\section{RKKY range functions in one and two dimensions: limits and scaling}

\subsection{Model and conventions}

Two local moments, written as unit vectors $\mathbf S_1,\mathbf S_2$ with their length absorbed in $J$, sit a distance $R$ apart in a parabolic band of mass $m$ in $d$ dimensions:
\begin{equation}
H=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+\frac J2\sum_{i=1,2}\mathbf S_i\cdot\psi^\dagger(\mathbf R_i)\boldsymbol\sigma\psi(\mathbf R_i).
\end{equation}
The electrons do not interact with each other, and the chemical potential is fixed at $E_F=\hbar^2k_F^2/2m$. The pair energy is written $H_{\rm eff}=-I\,\mathbf S_1\cdot\mathbf S_2$, so $I>0$ favours parallel moments. Until stated otherwise, $T=0$ and $I$ is taken to second order in $J$.

\subsection{Dimensional analysis}

$J$ has the dimension energy times length$^d$, and $\hbar^2/m$ is energy times length$^2$. With $x=k_FR$, second order therefore allows
\begin{equation}
I=\frac{J^2m}{\hbar^2}\,k_F^{2d-2}\,\Phi_d(x).
\end{equation}
At fixed $k_F$ and $R$ the coupling scales as $J^2m$, and the sign of $J$ drops out. The rest is in $\Phi_d$.

\subsection{The range functions}

The cross term of second-order perturbation theory contains the retarded Green function $G$ of one spin species and the spin trace $\mathrm{Tr}[(\mathbf S_1\cdot\boldsymbol\sigma)(\mathbf S_2\cdot\boldsymbol\sigma)]=2\,\mathbf S_1\cdot\mathbf S_2$. It gives
\begin{equation}
I=\frac{J^2}{2\pi}\,\mathrm{Im}\int_{-\infty}^{E_F}G(R,E)^2\,dE .
\end{equation}

\textbf{One dimension.} Here $G=-(im/\hbar^2k)e^{ikR}$. Positive energies contribute $-(m/\hbar^2)\int_0^{k_F}dk\,\sin(2kR)/k=-(m/\hbar^2)\,\mathrm{Si}(2x)$. At the band bottom $G^2\simeq-(m/2\hbar^2)/(E+i0)$, whose delta function adds $+\pi m/2\hbar^2$. Hence
\begin{equation}
I_{1}=\frac{J^2m}{2\pi\hbar^2}F_1(x),\qquad F_1=\frac\pi2-\mathrm{Si}(2x).
\end{equation}

\textbf{Two dimensions.} Here $G=-(im/2\hbar^2)H_0^{(1)}(kR)$. It is real for $E<0$, and its logarithm at $E=0$ is integrable, so no band-bottom term arises. With $\mathrm{Im}\,G^2=-(m^2/2\hbar^4)J_0Y_0$ and $\frac{d}{dx}\left[\frac{x^2}{2}(J_0Y_0+J_1Y_1)\right]=xJ_0Y_0$,
\begin{equation}
I_{2}=\frac{J^2mk_F^2}{8\pi\hbar^2}F_2(x),\qquad F_2=-\left[J_0(x)Y_0(x)+J_1(x)Y_1(x)\right].
\end{equation}

\textbf{Check by the uniform limit.} A uniform potential $V$ changes the density per spin by $-\rho V$, where $\rho$ is the density of states per spin. So $\int I\,d^dR=J^2\rho/2$. With $\rho=m/\pi\hbar^2k_F$ and $\rho=m/2\pi\hbar^2$ this requires $\int_0^\infty F_1dx=1/2$ and $\int_0^\infty xF_2dx=1/\pi$, and both hold.

\subsection{Small $k_FR$}

Expanding the sine integral and the Bessel functions, with $L=\ln(x/2)+\gamma$ and $\gamma$ Euler's constant,
\begin{align}
F_1&=\frac\pi2-2x+\frac{4x^3}{9}+\dots,\\
F_2&=\frac2\pi\left[\frac12-L+x^2\left(\frac L4-\frac3{16}\right)+\dots\right].
\end{align}
Both couplings start out ferromagnetic. As $R\to0$, $I_1$ tends to $J^2m/4\hbar^2$, while $I_2$ diverges logarithmically because the coupling is pointlike.

As $k_F\to0$ at fixed $R$, $I_2$ vanishes as $k_F^2\ln(1/k_FR)$, but $I_1$ tends to $J^2m/4\hbar^2$.

\subsection{Large $k_FR$}

Integrating by parts gives the first tail. The second follows from $2J_\nu Y_\nu=\mathrm{Im}\,[H_\nu^{(1)}]^2$ and Hankel's expansion, which yields
\begin{equation}
[H_0^{(1)}]^2+[H_1^{(1)}]^2=\frac{2e^{2ix}}{\pi x}\left[-\frac1x+\frac{i}{4x^2}+\dots\right].
\end{equation}
The leading terms of the two squares cancel, which raises the decay from $1/x$ to $1/x^2$:
\begin{align}
F_1&=\frac{\cos2x}{2x}+\frac{\sin2x}{4x^2}+\dots,\\
F_2&=\frac{\sin2x}{\pi x^2}-\frac{\cos2x}{4\pi x^3}+\dots
\end{align}
In physical units the leading tails are
\begin{equation}
I_1\simeq\frac{J^2m}{4\pi\hbar^2}\frac{\cos2k_FR}{k_FR},\qquad
I_2\simeq\frac{J^2m}{8\pi^2\hbar^2}\frac{\sin2k_FR}{R^2}.
\end{equation}
Raising $k_F$ at fixed $R$ lowers the amplitude as $1/k_F$ in one dimension. In two dimensions it changes the phase and leaves the amplitude alone.

\subsection{Crossover in distance}

The first sign change marks the end of the ferromagnetic core. It lies at $x=0.963$ in one dimension and $x=1.63$ in two. On the far side, the amplitude of the correction relative to the leading term is $1/2x$ and $1/4x$. It has fallen to one tenth at $x=5$ and $x=5/2$.

Where do the two limiting forms of the two-dimensional range function meet? The plot shows $F_2$ at $T=0$ and second order against $x=k_FR$, together with its small-$x$ and large-$x$ forms, each with its correction included. Both forms lie close to the full function near $x=1$; by the sign change at $x=1.63$ the small-$x$ form has visibly left it, while the large-$x$ form stays close from there on.

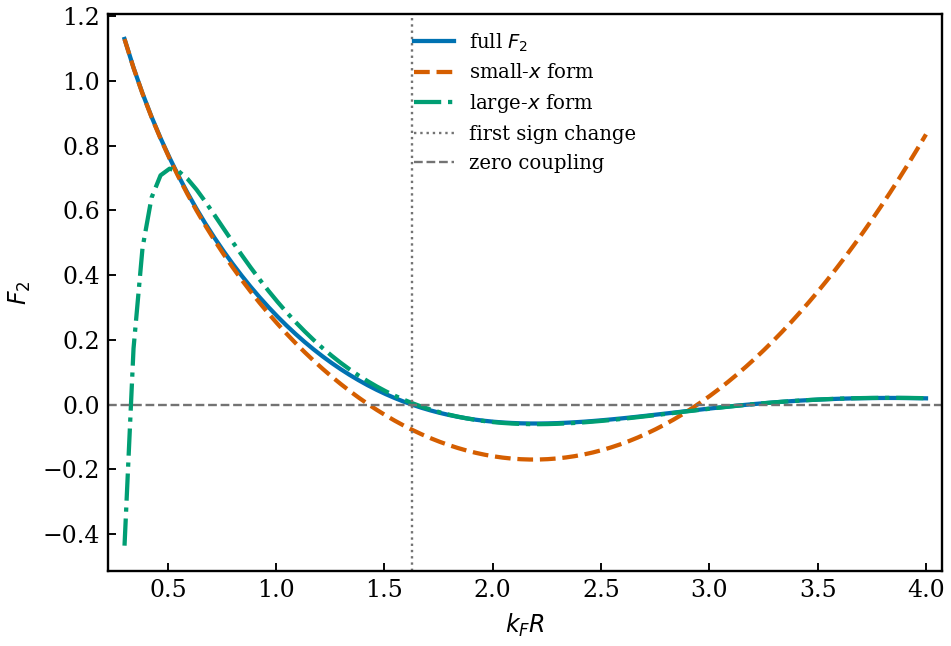

\subsection{Temperature}

At fixed chemical potential, $I(T)=\int dE\,(-\partial f/\partial E)\,I(E_F\to E)$, with $f$ the Fermi function. In the tail, linearise the phase $2kR$ about $E_F$ and let $k_BT/E_F\to0$ at fixed $u$. Both tails are then multiplied by
\begin{equation}
\frac{u}{\sinh u},\qquad u=\frac{R}{R_T},\qquad R_T=\frac{\hbar^2k_F}{2\pi m k_BT}.
\end{equation}
For $u\ll1$ the factor is $1-u^2/6$. For $u\gg1$ it is $2ue^{-u}(1+e^{-2u})$. The crossover is at $R\approx R_T$, which shrinks as $1/T$.

\subsection{Strong coupling}

For collinear moments, spin $\pm$ sees a point potential $\pm V$ with $V=J/2$. Repeated scattering at one site replaces it by $t_\pm=\pm V/(1\mp Vg)$, where $g=G(0,E_F)$. Define $I$ by $E_{\uparrow\downarrow}-E_{\uparrow\uparrow}=2I$. The amplitude of the $2k_F$ harmonic in the tail is then proportional to
\begin{equation}
(t_+-t_-)^2=\frac{4V^2}{(1-V^2g^2)^2}.
\end{equation}
In one dimension $Vg=-i\beta$ with $\beta=mJ/2\hbar^2k_F$. In two dimensions the real part of $g$ depends on a short-distance cutoff. Assuming that it vanishes at $E_F$ gives $\beta=mJ/4\hbar^2$. In both cases the second-order tail is multiplied by
\begin{equation}
\frac1{(1+\beta^2)^2}=
\begin{cases}1-2\beta^2+\dots,&|\beta|\ll1,\\ \beta^{-4}(1-2\beta^{-2}+\dots),&|\beta|\gg1.\end{cases}
\end{equation}
The amplitude thus grows as $J^2$, peaks at $|\beta|=1$ and falls as $J^{-2}$. In one dimension $\beta\propto1/k_F$, so the second-order form of the tail requires $k_F\gg m|J|/2\hbar^2$ as well as $k_FR\gg1$.

\subsection{Numbers: Co adatoms on Cu(111)}

The surface state is modelled as the two-dimensional band above, and each Co adatom as one point moment. The assumed parameters are $k_F=2$ nm$^{-1}$, $m=0.4\,m_e$ and $J=0.2$ eV nm$^2$. The results belong to this model. The prefactor $J^2mk_F^2/8\pi\hbar^2$ is 33.4 meV, and the first sign change falls at $R=0.814$ nm.

The table compares the full $I_2$ at $T=0$ and second order with its limiting form, correction included. The first row uses the small-$x$ form, the others the large-$x$ form.

\begin{center}
\begin{tabular}{cccc}
$R$ (nm) & $k_FR$ & $I_2$ (meV) & limiting form (meV)\\
\hline
0.25 & 0.500 & $25.9$ & $25.8$\\
1 & 2.00 & $-1.76$ & $-1.80$\\
2 & 4.00 & $0.653$ & $0.664$\\
3 & 6.00 & $-0.167$ & $-0.169$\\
\end{tabular}
\end{center}

In every row the two agree within one twentieth. The coupling is ferromagnetic in the first and third rows and antiferromagnetic in the second and fourth.

At $T=300$ K the thermal length is $R_T=2.35$ nm, and at $R=3$ nm the thermal factor is 0.772. The coupling parameter is $\beta=0.262$, which gives a factor 0.875. Applied together to the leading tail at that distance, they leave $I_2\simeq-0.107$ meV.